\section{Quarter-power smoothing from one random mode}

A model semiconductor wafer, randomly roughened by plasma etching, is annealed in hydrogen at constant temperature. Its height $h(\mathbf x,t)$ is measured from the mean plane. Slopes are small, the surface is isotropic, and material moves by surface diffusion alone, with volume current $\mathbf j=B\nabla(\nabla^2h)$ per unit length and constant $B>0$. Volume conservation then gives
\begin{equation}
\frac{\partial h}{\partial t}=-\nabla\cdot\mathbf j=-B\nabla^4h .
\end{equation}

\subsection*{The model}

Each member of the ensemble carries a single cosine,
\begin{equation}
h=A\,e^{-Bq^4t}\cos(\mathbf q\cdot\mathbf x+\varphi),\qquad q=|\mathbf q| ,
\end{equation}
which solves the equation of motion because $\nabla^4$ multiplies the cosine by $q^4$. The amplitude $A$ is fixed, the phase $\varphi$ is uniform on $[0,2\pi)$, and $\mathbf q$ is uniform in the disc $q<\Lambda$, independently of $\varphi$. The roughness $W$ is defined by $W^2=\langle h^2\rangle$, averaged over the ensemble.

The phase average of $\cos^2$ is $1/2$, so $W_0^2=A^2/2$ at $t=0$. The radial probability density is $2q/\Lambda^2$. With $v=q^2/\Lambda^2$ and $u=\Lambda^2\sqrt{2Bt}$,
\begin{equation}
W^2=W_0^2\int_0^\Lambda\frac{2q}{\Lambda^2}e^{-2Bq^4t}\,dq
=W_0^2\int_0^1e^{-u^2v^2}dv
=W_0^2\,\frac{\sqrt\pi}{2u}\,\mathrm{erf}(u).
\end{equation}
Each member decays exponentially, while the ensemble average approaches a power law.

\subsection*{Comparison with the general statement}

Let the spectrum $S$ be defined by $\langle h(\mathbf x)h(\mathbf x+\mathbf r)\rangle=\int S\cos(\mathbf q\cdot\mathbf r)\,d^2q/(2\pi)^2$. The initial covariance of the model is $W_0^2\langle\cos(\mathbf q\cdot\mathbf r)\rangle$, so its spectrum is flat inside the disc:
\begin{equation}
S_0=\frac{4\pi W_0^2}{\Lambda^2}.
\end{equation}
Any statistically homogeneous surface with this initial spectrum has $S=S_0e^{-2Bq^4t}$ for $q<\Lambda$, and hence the same $W(t)$. Extending the integral to infinite $q$ gives
\begin{equation}
W_\infty^2=\frac{S_0}{2\pi}\int_0^\infty q\,e^{-2Bq^4t}dq
=\frac{S_0}{8\sqrt{2\pi Bt}},\qquad W_\infty\propto t^{-1/4}.
\end{equation}
The ratio to the model is $W^2/W_\infty^2=\mathrm{erf}(u)$. Since $1\le v/u$ for $v\ge u$,
\begin{equation}
1-\frac{W^2}{W_\infty^2}=\frac{2}{\sqrt\pi}\int_u^\infty e^{-v^2}dv
<\frac{e^{-u^2}}{u\sqrt\pi}.
\end{equation}
Here $e^{-u^2}=e^{-2B\Lambda^4t}$ is the fraction of its initial power that a mode at the cutoff retains. The quarter-power law therefore follows once the cutoff modes have decayed.

\subsection*{Numbers}

Take assumed values $W_0=1$ nm, shortest wavelength $2\pi/\Lambda=50$ nm and $B=1000$ nm$^4$/s. The initial rms slope, $W_0\Lambda/\sqrt2$, is 0.0889.

\begin{center}
\begin{tabular}{cccc}
$t$ (s) & $u$ & $W$ (nm) & $W_\infty$ (nm)\\ \hline
1 & 0.706 & 0.925 & 1.12\\
40 & 4.47 & 0.445 & 0.445\\
640 & 17.9 & 0.223 & 0.223
\end{tabular}
\end{center}

In the first row the power law exceeds even the initial roughness, because it counts modes beyond the cutoff. In the second row the bound on the relative error of $W^2$ is 2.7 × 10⁻¹⁰. From the second row to the third, time grows by a factor of 16 and $W$ halves.

The roughness $W$ stays close to $W_0$ at early times, then bends near $u=1$, at $t=2.01$ s, and joins the straight line of the quarter-power law $W_\infty$. Both are plotted against time on logarithmic axes, with $W_0=1$ nm, $2\pi/\Lambda=50$ nm and $B=1000$ nm$^4$/s held fixed.

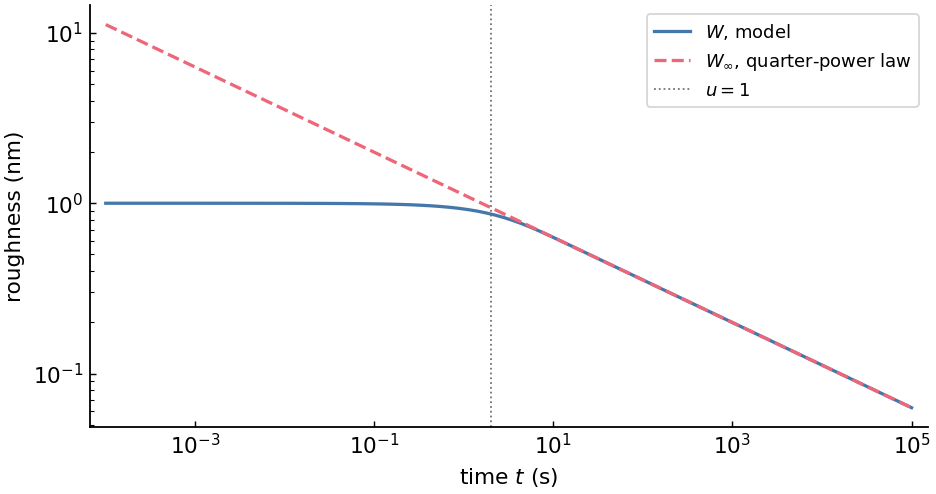

The exponent follows from counting modes. A mode keeps at least $1/e$ of its initial power if $q\le q_t=(2Bt)^{-1/4}$. For $u\ge1$ these modes fill a fraction $q_t^2/\Lambda^2=1/u\propto t^{-1/2}$ of the disc, which is the scaling of $W_\infty^2$. At the last time in the table, $2\pi/q_t=211$ nm.